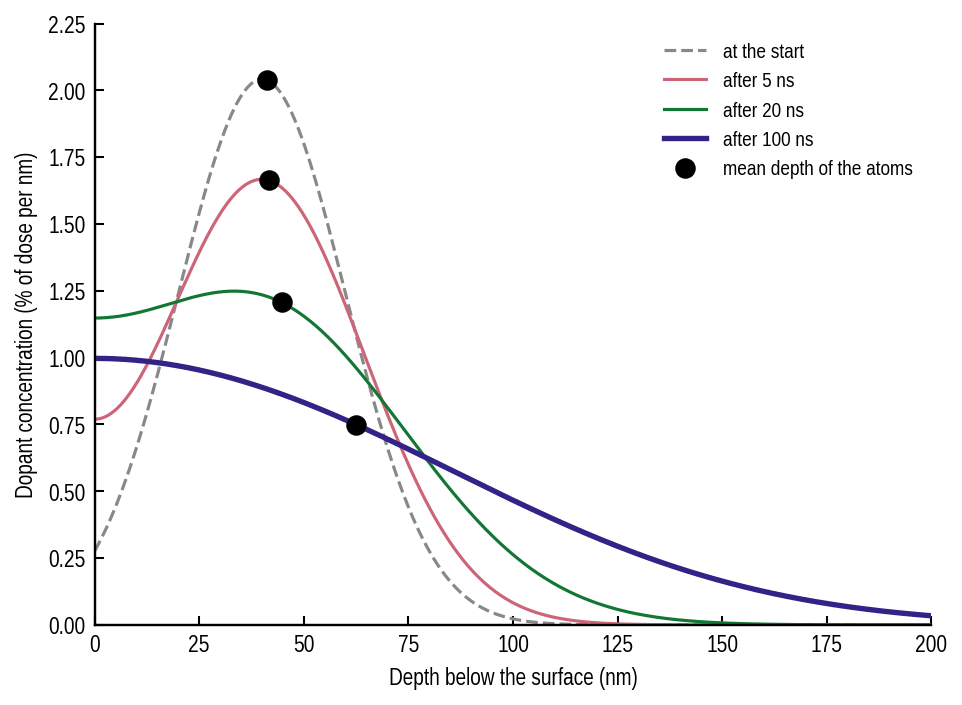

**Problem.** A laser pulse melts silicon that carries a shallow boron implant. Pick one boron atom at random from the dashed starting profile and follow it for 100 ns. How fast does its expected depth change, and what drives the change?

**Given.** The curves solve the diffusion equation with rough values for such a melt: diffusivity $D = 20\ \mathrm{nm^2/ns}$, a surface that lets no dopant out, and liquid that stays deep throughout. The black dots mark the mean depth, which is also the expected depth of our atom.

**Step 1: Can the atom escape?** Follow the three solid curves to the left edge. Each arrives there horizontally. Diffusive flux is proportional to slope, so nothing crosses the surface, and the atom stays in the silicon.

**Step 2: Find the drift.** Inside the liquid, steps towards and away from the surface are equally likely, so they cancel on average. Only at the surface is the balance broken, because outward steps are turned back. The expected depth $\langle x\rangle$ therefore grows at a rate set by the concentration at the surface alone:

$$\frac{d\langle x\rangle}{dt} = D\,C(0,t),$$

where $C(0,t)$ is the height of the curve at zero depth, as a fraction of the dose per nm.

**Step 3: The first 5 ns.** The left ends of the dashed and salmon curves lie at about 0.28 and 0.77 % per nm, on average 0.525. The drift is

$$20 \times 0.00525 \times 5 \approx 0.5\ \mathrm{nm}.$$

The peak has already dropped by almost a fifth, yet the first two dots sit nearly above one another. The atom has begun to wander, but it has probably not met the surface.

**Step 4: From 20 to 100 ns.** The green and blue curves start at about 1.15 and 1.00 % per nm. Their average, 1.075, gives

$$20 \times 0.01075 \times 80 \approx 17\ \mathrm{nm}.$$

Now measure the horizontal distance between the last two dots. It agrees with this estimate to about 1 nm, although the estimate used nothing but the left edge of the plot.

**Step 5: Where is the atom most likely to be?** Compare the highest point of each curve with its dot. From green to blue the two move in opposite directions, and the surface causes both shifts. Atoms that would have wandered past zero depth are folded back into the liquid. They fill up the region near the surface, which pulls the maximum there, and each one now counts with a positive depth, which pushes the mean inward.

**Using the result.** In a real pulse the melt floor moves in and back out. Atoms spend less time in liquid, and the floor turns back those that would have gone deeper, just as the surface turns back outward steps. For a melt that reaches 240 nm and refreezes within the same 100 ns, the calculated mean ends about 8 nm shallower than the last dot.